# The dipole self-energy and the existence of a ground state

## The Hamiltonian

**On the conventions.** Units are SI. Nonrelativistic particles with charges $q_i$, masses $m_i$ and positions $\mathbf r_i$ have the Hamiltonian $H_m=\sum_i\mathbf p_i^2/2m_i+W$. The potential energy $W$ depends on differences of positions, and $H_m$ is taken to have a lower bound $E_m$. The particles range over all space and couple to one spatially uniform mode of frequency $\omega>0$, real unit polarisation $\mathbf e$ and finite volume $V$. Define

$$\lambda=\frac{1}{\sqrt{\varepsilon_0V}},\qquad \mathbf d=\sum_i q_i\mathbf r_i,\qquad D=\mathbf e\cdot\mathbf d .$$

With the vector potential $\mathbf A=\lambda X\mathbf e$ and $[X,\Pi]=i\hbar$, the velocity form, which contains the $A^2$ term, is

$$H_v=\sum_i\frac{(\mathbf p_i-q_i\mathbf A)^2}{2m_i}+W+\tfrac12\left(\Pi^2+\omega^2X^2\right).\tag{1}$$

**On where the square comes from.** The unitary operator $U=\exp(-i\lambda XD/\hbar)$ commutes with the positions and with $X$, and it shifts both kinds of momentum:

$$U\mathbf p_iU^\dagger=\mathbf p_i+q_i\mathbf A,\qquad U\Pi U^\dagger=\Pi+\lambda D .$$

The first shift removes $\mathbf A$ from the kinetic energy, and the second puts $D$ into the field energy. In the variables $Q=-\Pi/\omega$ and $P=\omega X$, which obey $[Q,P]=i\hbar$, the length form is

$$UH_vU^\dagger=H_m+\tfrac12P^2+\tfrac12(\omega Q-\lambda D)^2.\tag{2}$$

Expanding the square gives the coupling $-\omega\lambda QD$ and the dipole self-energy $\tfrac12\lambda^2D^2=(\mathbf e\cdot\mathbf d)^2/2\varepsilon_0V$. To follow the latter through the argument, give it a weight $s$ with $0\le s\le1$:

$$H_s=H_m+\tfrac12\left(P^2+\omega^2Q^2\right)-\omega\lambda QD+\tfrac s2\lambda^2D^2=H_1-\tfrac{1-s}{2}\lambda^2D^2.\tag{3}$$

Thus $H_1$ is the operator (2), and $H_0$ lacks the self-energy.

**On what the square guarantees.** At fixed particle positions the last two terms of (2) form an oscillator centred at $Q=\lambda D/\omega$, whose lowest energy is $\hbar\omega/2$ for every $D$. Hence

$$H_1\ge E_m+\tfrac12\hbar\omega.\tag{4}$$

A ground state is a normalisable eigenstate at the bottom of the spectrum, so a lower bound is necessary for it. The two derivations below show that, for Coulomb matter and for two ions in a bounded potential, the bound is lost for every $s<1$.

## First derivation: a family of trial states

**On what is displaced.** Let $W$ be the Coulomb energy of all electrons and nuclei. Choose a set $F$ of particles with total charge $Z\ne0$ that contains either all or none of the particles of each species, so that translating it respects exchange symmetry. In a LiF molecule $F$ can be the lithium nucleus, with $Z=3q_e$, where $q_e$ is the elementary charge.

Take a smooth normalised matter state $\psi$ of the proper symmetry that vanishes unless every $|\mathbf r_i|\le L$. Let $\psi_a$ be this state with the particles of $F$ translated by $a\mathbf e$. The mean of $D$ becomes

$$D_a=D_0+Za,$$

where $D_0$ is its mean in $\psi$. Its variance $\sigma^2$ is unchanged.

**On the cost in matter energy.** The translation changes neither the kinetic energy, nor the Coulomb energy within $F$, nor that within the remainder. For $a>2L$, each particle of $F$ is at least $a-2L$ from each of the others, so the interaction between the two groups tends to zero. Therefore $E(a)=\langle\psi_a|H_m|\psi_a\rangle$ approaches a finite constant as $a\to\infty$.

**On why the field must move too.** Multiply $\psi_a$ by the displaced oscillator ground state

$$\varphi_b(Q)=\left(\frac{\omega}{\pi\hbar}\right)^{1/4}\exp\left[-\frac{\omega(Q-b)^2}{2\hbar}\right],$$

which has $\langle Q\rangle=b$ and $\tfrac12\langle P^2+\omega^2Q^2\rangle=\tfrac12\hbar\omega+\tfrac12\omega^2b^2$. In the product state $\langle QD\rangle=bD_a$ and $\langle D^2\rangle=D_a^2+\sigma^2$. Inserting these in (3) gives

$$\langle H_s\rangle=E(a)+\tfrac12\hbar\omega+\tfrac s2\lambda^2\sigma^2+\tfrac12(\omega b-\lambda D_a)^2-\tfrac{1-s}{2}\lambda^2D_a^2.\tag{5}$$

For $s=0$ and $b=0$ the last two terms cancel, so displacing the matter alone produces no runaway. The minimum over $b$ lies at $b=\lambda D_a/\omega$, where

$$\langle H_s\rangle=E(a)+\tfrac12\hbar\omega+\tfrac s2\lambda^2\sigma^2-(1-s)\frac{(D_0+Za)^2}{2\varepsilon_0V}.\tag{6}$$

**On the conclusion.** Since $E(a)$ stays finite,

$$\lim_{a\to\infty}\frac{\langle H_s\rangle}{a^2}=-(1-s)\frac{Z^2}{2\varepsilon_0V}.\tag{7}$$

By the variational principle the bottom of the spectrum lies at or below each of these expectation values. For $s<1$ and any finite $V$, the operator $H_s$ is therefore unbounded below and has no ground state. A permanent dipole enters through $D_0$, which is absent from (7), so the conclusion holds for polar and nonpolar molecules alike.

## Second derivation: normal modes and their spectrum

**On the model.** Take two ions of charges $\pm Z$, with $Z>0$, reduced mass $\mu$ and relative position $\mathbf r$ pointing from the negative to the positive ion. Let their potential be bounded, $|W(\mathbf r)|\le W_{\max}$. Then $D=Zx$ with $x=\mathbf e\cdot\mathbf r$, and the centre of mass moves freely and is left out. Introduce

$$y=\sqrt\mu\,x,\qquad \omega_p^2=\frac{Z^2}{\mu\varepsilon_0V},$$

so that $\lambda D=\omega_py$. With $p_y$ conjugate to $y$, and $\mathbf p_\perp$ the relative momentum perpendicular to $\mathbf e$,

$$H_s-W=\frac{\mathbf p_\perp^2}{2\mu}+\tfrac12\left(p_y^2+P^2\right)+\tfrac12\begin{pmatrix}y&Q\end{pmatrix}K\begin{pmatrix}y\\Q\end{pmatrix},\qquad K=\begin{pmatrix}s\omega_p^2&-\omega\omega_p\\-\omega\omega_p&\omega^2\end{pmatrix}.\tag{8}$$

**On the sign of the determinant.** One finds $\det K=-(1-s)\omega^2\omega_p^2$. At $s=1$ the eigenvalues are $0$ and $\omega^2+\omega_p^2$, describing a free motion and a stable oscillator. For $s<1$ they have opposite signs. Call them $\Omega^2$ and $-\kappa^2$, with $\Omega,\kappa>0$:

$$\Omega^2=\tfrac12\left(\Delta+\omega^2+s\omega_p^2\right),\qquad \kappa^2=\tfrac12\left(\Delta-\omega^2-s\omega_p^2\right),\qquad \Delta=\sqrt{(\omega^2-s\omega_p^2)^2+4\omega^2\omega_p^2}.$$

The rotation that diagonalises $K$, applied to coordinates and momenta alike, preserves the commutators and the kinetic energy. In the normal coordinates $\xi$ and $\eta$,

$$H_s-W=\frac{\mathbf p_\perp^2}{2\mu}+\tfrac12\left(p_\xi^2+\Omega^2\xi^2\right)+h,\qquad h=\tfrac12\left(p_\eta^2-\kappa^2\eta^2\right).\tag{9}$$

**On what an imaginary frequency means for the spectrum.** Define

$$u=\frac{p_\eta+\kappa\eta}{\sqrt{2\kappa}},\qquad v=\frac{p_\eta-\kappa\eta}{\sqrt{2\kappa}},\qquad [u,v]=i\hbar .$$

In the representation where $v=-i\hbar\,\partial_u$,

$$h=\tfrac\kappa2(uv+vu)=-i\hbar\kappa\left(u\,\partial_u+\tfrac12\right).$$

On the two half-lines put $u=\pm e^t$, and replace a wave function $f(u)$ by the pair $g_\pm(t)=e^{t/2}f(\pm e^t)$. This map preserves the norm, because $|du|=e^t\,dt$, and it turns $h$ into $-i\hbar\kappa\,\partial_t$. A Fourier transform in $t$ then makes $h$ a multiplication by $\hbar\kappa k$, with $k$ any real number. The spectrum of $h$ is the whole real axis. The three terms of (9) act on different variables, so their spectra add, and the spectrum of $H_s-W$ is also the whole real axis.

**On restoring the bond.** Suppose that $H_s\ge E_*$ for some finite $E_*$. Then $H_s-W\ge E_*-W_{\max}$, which contradicts the spectrum just found. Hence $H_s$ is unbounded below for $s<1$, however deep the bounded well is.

## What is lost with the bound

**On equivalence to the $A^2$ form.** By (2) and (4), $H_v$ is bounded below. Unitary transformations preserve the spectrum, so none connects $H_v$ to $H_s$ with $s<1$. Undoing $U$ gives instead

$$U^\dagger H_sU=H_v-(1-s)\frac{(\mathbf e\cdot\mathbf d)^2}{2\varepsilon_0V},$$

which is the velocity form with an added inverted parabola in the dipole.

**On which translation is meant.** The momentum $G=\mathbf e\cdot\sum_{i\in F}\mathbf p_i$ of a set of total charge $Z$ commutes with every term of (1) except $W$. Its length-form image is $UGU^\dagger=G+\lambda ZP/\omega$. This generates the joint shift

$$\mathbf r_i\to\mathbf r_i+a\mathbf e\quad(i\in F),\qquad Q\to Q+\lambda Za/\omega,$$

which leaves $\omega Q-\lambda D$ unchanged. If $\delta W$ is the change in $W$, (3) gives

$$\delta H_s=\delta W-(1-s)\lambda^2\left(ZaD+\tfrac12Z^2a^2\right).\tag{10}$$

Any other shift $b$ of $Q$ leaves a term $\omega(\omega b-\lambda Za)Q$ and cannot restore invariance.

For a molecular ion moved as a whole, $\delta W=0$, so $H_1$ is invariant and $H_s$ with $s<1$ is not. For neutral LiF moved as a whole, $Z=0$ and every $H_s$ is invariant. What the neutral molecule loses is the invariance of the field terms under translation of a charged fragment.

## A two-ion model of LiF

**On the distances involved.** Take masses of 7 and 19 amu, assumed charges $\pm q_e$, and the Morse potential

$$W(r)=W_0\left[\left(1-e^{-\beta(r-r_0)}\right)^2-1\right],$$

which is bounded on $r\ge0$. The assumed parameters are a depth $W_0$ of 8 eV, a bond length $r_0$ of 1.6 Å, an inverse range $\beta$ of 1 Å⁻¹, a photon energy $\hbar\omega$ of 0.1 eV and a volume $V$ of 100 nm³. All the values that follow belong to this model.

The dipole $q_er_0$ is 7.69 debye, and its self-energy when aligned with $\mathbf e$ is 2.32 meV. Minimising the potential energy of (3) over $Q$, with the bond along $\mathbf e$, leaves

$$\Phi_s(x)=W(x)-(1-s)\frac{q_e^2x^2}{2\varepsilon_0V}.$$

The curve $\Phi_1$ is the Morse well itself. The curve $\Phi_0$ keeps a local minimum, moved outward by 1.8 × 10⁻⁴ Å, behind a barrier of height 7.92 eV whose top lies at a separation of 8.54 Å. It returns to the level of that minimum at 9.40 nm and falls without limit beyond. At $s=0$ the unstable mode of (9) has an energy scale $\hbar\kappa$ of 1.22 meV.

Compared with the Morse well $\Phi_1$, the curves $\Phi_{1/2}$ and $\Phi_0$, with half and none of the self-energy, are almost unchanged near the bond but bend downward at large separation, shown here on a logarithmic axis for the same volume of 100 nm³. While $\Phi_1$ levels off at zero, $\Phi_0$ drops below its local minimum at 94.0 Å. Keeping half of the self-energy only moves this crossing outward, and the curve still falls without limit.

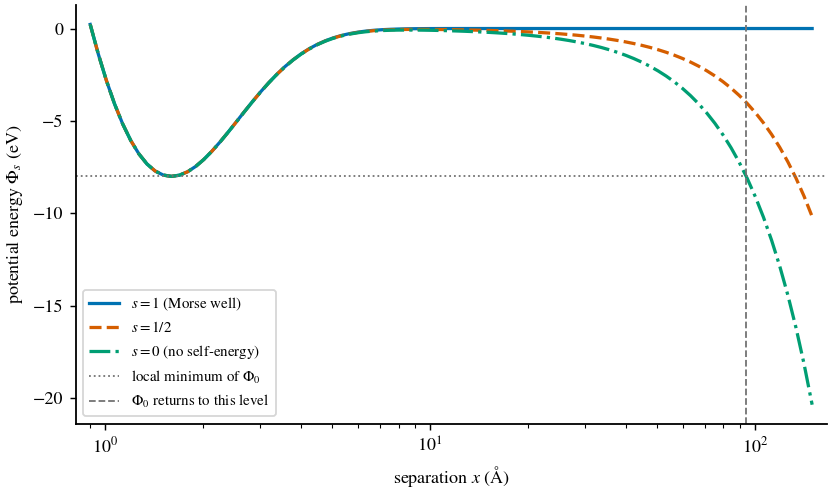

**On expanding about the bond length.** Replacing $W$ by $-W_0+\tfrac12\mu\omega_b^2(x-r_0)^2$, with $\omega_b^2=2W_0\beta^2/\mu$, adds $\omega_b^2$ to the first diagonal entry of $K$. The determinant becomes $\omega^2[\omega_b^2-(1-s)\omega_p^2]$. In the model $\hbar\omega_b$ is 114 meV and $\hbar\omega_p$ is 1.22 meV, so $K$ is then positive definite even at $s=0$. The harmonic expansion thus has a lower bound that the Morse Hamiltonian lacks.

## What each route assumes

**Both routes** assume one mode that is uniform over all space, a finite $V$, and charges free to separate to any distance. Neither assumes a weak coupling or a resonance. If the particles are confined so that $|D|\le D_{\max}$, (3) and (4) give instead

$$H_s\ge E_m+\tfrac12\hbar\omega-(1-s)\frac{D_{\max}^2}{2\varepsilon_0V}.$$

**The trial-state route** assumes a charged set of particles that can be translated without violating exchange symmetry, and a matter energy with $E(a)/a^2\to0$. The Coulomb interaction meets this condition for any number of electrons and moving nuclei. The route yields upper bounds on the bottom of the spectrum, together with the $-a^2$ law (7).

**The normal-mode route** assumes two ions with fixed charges, so that the dipole is linear in one relative coordinate, and a bounded potential, which excludes a Coulomb singularity. It uses no trial state. It yields the full spectrum of the quadratic part, whose negative squared frequency $-\kappa^2$ rises to zero at $s=1$, where the self-energy completes the square.